## Orientation selection in the nucleation of a silicide template on Si(111)

### Premises and conventions

A thin reacting layer lies on Si(111) and transforms into an epitaxial disilicide. An A-type nucleus has the orientation of the substrate. A B-type nucleus is rotated by 180° about the surface normal [111]. The label $X$ stands for A or B. The derivation rests on these premises.

1. A nucleus is a circular disc of radius $r$ and fixed thickness $h$. It grows by lateral motion of its edge.
2. The transformation releases the free energy $g_v>0$ per volume of silicide. Any elastic energy per volume is already subtracted in $g_v$, and $g_v$ is the same for A and B.
3. The side wall of the disc costs the energy $g_e>0$ per area, independent of direction in the plane and the same for A and B.
4. The two flat faces add the energy $s_X$ per area of disc,
$$s_X=\gamma_X+\gamma_{\rm top}-\gamma_0 .$$
Here $\gamma_X$ belongs to the interface between silicide and silicon, $\gamma_{\rm top}$ to the upper face of the silicide, and $\gamma_0$ to the faces of the parent layer that the disc replaces. The last two are the same for A and B.
5. All these energies are independent of $r$ and $h$. The temperature $T$ is uniform, and $k$ is the Boltzmann constant.
6. Nucleation is steady, with the rate per area $J_X=K_X\exp(-G_X/kT)$, where $G_X$ is the barrier.

From premise 4 the orientation enters through the interface alone:
$$s_A-s_B=\gamma_A-\gamma_B .$$

### Barrier of a disc of fixed thickness

The side wall has the area $2\pi rh$, the disc has the volume $\pi r^2h$, and its base has the area $\pi r^2$. The free-energy change on forming the disc is therefore
$$\Delta G_X(r)=2\pi rh\,g_e-\pi r^2h\,g_v+\pi r^2s_X .$$
With the net driving energy per area of disc,
$$\Delta_X=h g_v-s_X ,$$
this becomes
$$\Delta G_X(r)=2\pi rh\,g_e-\pi r^2\Delta_X .$$
Its first two derivatives are
$$\frac{d\Delta G_X}{dr}=2\pi h g_e-2\pi r\Delta_X,\qquad
\frac{d^2\Delta G_X}{dr^2}=-2\pi\Delta_X .$$

If $\Delta_X\le 0$, the first derivative is positive for every $r\geq 0$. The free energy then rises without bound, and no disc of this thickness reaches a size from which growth lowers it.

If $\Delta_X>0$, the first derivative vanishes at
$$r_X^*=\frac{h g_e}{\Delta_X},$$
and the negative second derivative makes this point a maximum. Insertion gives
$$G_X=\frac{2\pi h^2g_e^2}{\Delta_X}-\frac{\pi h^2g_e^2}{\Delta_X}
=\frac{\pi h^2g_e^2}{h g_v-s_X}.$$

### Ratio of the nucleation rates

Let both $\Delta_A$ and $\Delta_B$ be positive. Division of the two rates gives
$$\frac{J_B}{J_A}=\frac{K_B}{K_A}\exp\!\left(\frac{G_A-G_B}{kT}\right).$$
For equal prefactors, $K_A=K_B$, this is
$$\frac{J_B}{J_A}=\exp\!\left(\frac{G_A-G_B}{kT}\right).$$

The barrier difference follows over a common denominator. Since $\Delta_B-\Delta_A=s_A-s_B$,
$$G_A-G_B=\pi h^2g_e^2\,\frac{\Delta_B-\Delta_A}{\Delta_A\Delta_B}
=\frac{\pi h^2g_e^2\,(s_A-s_B)}{(h g_v-s_A)(h g_v-s_B)} .$$
The denominator is positive. B-type nuclei thus form faster than A-type nuclei exactly when $s_B<s_A$, that is, when $\gamma_B<\gamma_A$.

Both types nucleate in the same untransformed area $S(t)$. Their numbers are $N_X=\int J_X S(t)\,dt$, so for constant rates $N_B/N_A=J_B/J_A$ even while $S$ shrinks. The number fraction of B-type nuclei is
$$x_B=\frac{J_B}{J_A+J_B}=\frac{1}{1+J_A/J_B}.$$

### Dependence on template thickness

Take $s_A>s_B>0$ and write $E(h)=G_A-G_B$. Division of numerator and denominator by $h^2$ gives
$$E(h)=\frac{\pi g_e^2(s_A-s_B)}{(g_v-s_A/h)(g_v-s_B/h)} .$$
The logarithmic derivative is
$$\frac{1}{E}\frac{dE}{dh}=-\frac{s_A}{h(h g_v-s_A)}-\frac{s_B}{h(h g_v-s_B)}<0 .$$
At fixed temperature and energies, a thinner template therefore selects B more strongly. Three ranges follow.

- For $h\le s_B/g_v$, neither type has a finite critical radius.
- For $s_B/g_v<h\le s_A/g_v$, the B-type disc has a finite critical radius and the A-type disc has none.
- For $h>s_A/g_v$, both types nucleate and the ratio formula applies. As $h$ falls towards $s_A/g_v$, $E$ grows without bound. As $h$ increases, $E$ falls towards
$$E_\infty=\frac{\pi g_e^2(s_A-s_B)}{g_v^2}.$$

The limit $E_\infty$ is positive, so within the disc model a preference for B remains at every thickness in the third range.

### What equal prefactors leave out

The premise $K_A=K_B$ can be compared with the prefactor of classical steady-state nucleation theory, in which the free energy is expanded to second order about its maximum. Let $\Omega$ be the volume of one formula unit and $n=\pi r^2h/\Omega$ the number of units in the disc. Substitution of $r=\sqrt{n\Omega/(\pi h)}$ gives
$$\Delta G_X(n)=2g_e\sqrt{\pi h\Omega n}-\frac{\Omega\Delta_X}{h}\,n .$$
At the critical number $n_X^*=\pi g_e^2h^3/(\Omega\Delta_X^2)$ the curvature is
$$\left.\frac{d^2\Delta G_X}{dn^2}\right|_{n_X^*}
=-\frac{g_e\sqrt{\pi h\Omega}}{2\,(n_X^*)^{3/2}}
=-\frac{\Omega^2\Delta_X^3}{2\pi g_e^2h^4}.$$
The Zeldovich factor is consequently
$$Z_X=\sqrt{\frac{-\Delta G_X''(n_X^*)}{2\pi kT}}
=\frac{\Omega\,\Delta_X^{3/2}}{2\pi g_eh^2\sqrt{kT}} .$$

Let units attach at the rate $\omega$ per area of side wall, equal for both types. The critical disc then captures units at the rate
$$f_X=2\pi r_X^*h\,\omega=\frac{2\pi h^2g_e\,\omega}{\Delta_X}.$$
With the same number $N_s$ of nucleation sites per area for both types,
$$K_X=N_sf_XZ_X=N_s\,\omega\,\Omega\sqrt{\frac{\Delta_X}{kT}},\qquad
\frac{K_B}{K_A}=\sqrt{\frac{\Delta_B}{\Delta_A}} .$$
Under these kinetic premises the equal-prefactor ratio is multiplied by $\sqrt{\Delta_B/\Delta_A}$. For $s_B<s_A$ this factor exceeds one and adds to the preference for B.

### Numerical illustration: a model of A- and B-type NiSi₂ on Si(111)

The model has the two orientations of a NiSi₂ template on Si(111). Its energies are assumed parameters, so the results belong to the model and are not measured properties of NiSi₂. The assumed values are

- driving energy $g_v$ = 3 × 10⁸ J/m³,
- edge energy $g_e$ = 0.1 J/m²,
- added face energies $s_A$ = 0.24 J/m² and $s_B$ = 0.22 J/m².

The temperature is 750 K, and template thicknesses of 1.2 nm and 2.0 nm are compared. The thickness bounds are $s_B/g_v$ = 0.733 nm and $s_A/g_v$ = 0.800 nm. Both templates are thicker than these bounds, so both orientations have finite barriers.

| Quantity | Thinner template | Thicker template |
|---|---|---|
| $h$ (nm) | 1.2 | 2.0 |
| $r_A^*$ (nm) | 1 | 0.556 |
| $r_B^*$ (nm) | 0.857 | 0.526 |
| $G_A$ (eV) | 2.35 | 2.18 |
| $G_B$ (eV) | 2.02 | 2.06 |
| $G_A-G_B$ (eV) | 0.336 | 0.115 |
| $J_B/J_A$, equal prefactors | 181 | 5.90 |
| $x_B$, equal prefactors | 0.995 | 0.855 |
| $\sqrt{\Delta_B/\Delta_A}$ | 1.08 | 1.03 |

With equal prefactors, the difference of 0.0200 J/m² in face energy gives a B-to-A rate ratio of 181 for the thinner template and 5.90 for the thicker one. The limit $E_\infty$ corresponds to a ratio of 1.96. The thinner template therefore has the stronger B-type selection, as the negative derivative of $E(h)$ requires.

The B-to-A rate ratio falls steeply with thickness for thin templates, then flattens towards the limit set by $E_\infty$. The plot shows $J_B/J_A$ on a logarithmic scale against $h$ for equal prefactors, with the temperature fixed at 750 K and the energies $g_v$, $g_e$, $s_A$ and $s_B$ at their assumed values. Vertical lines mark the two template thicknesses of the table.

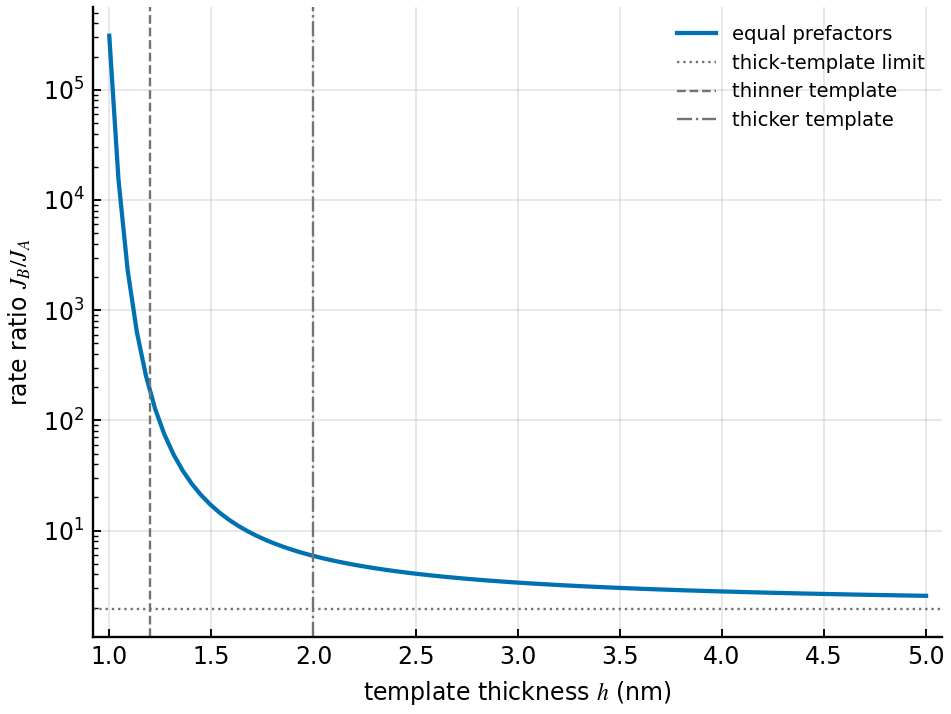

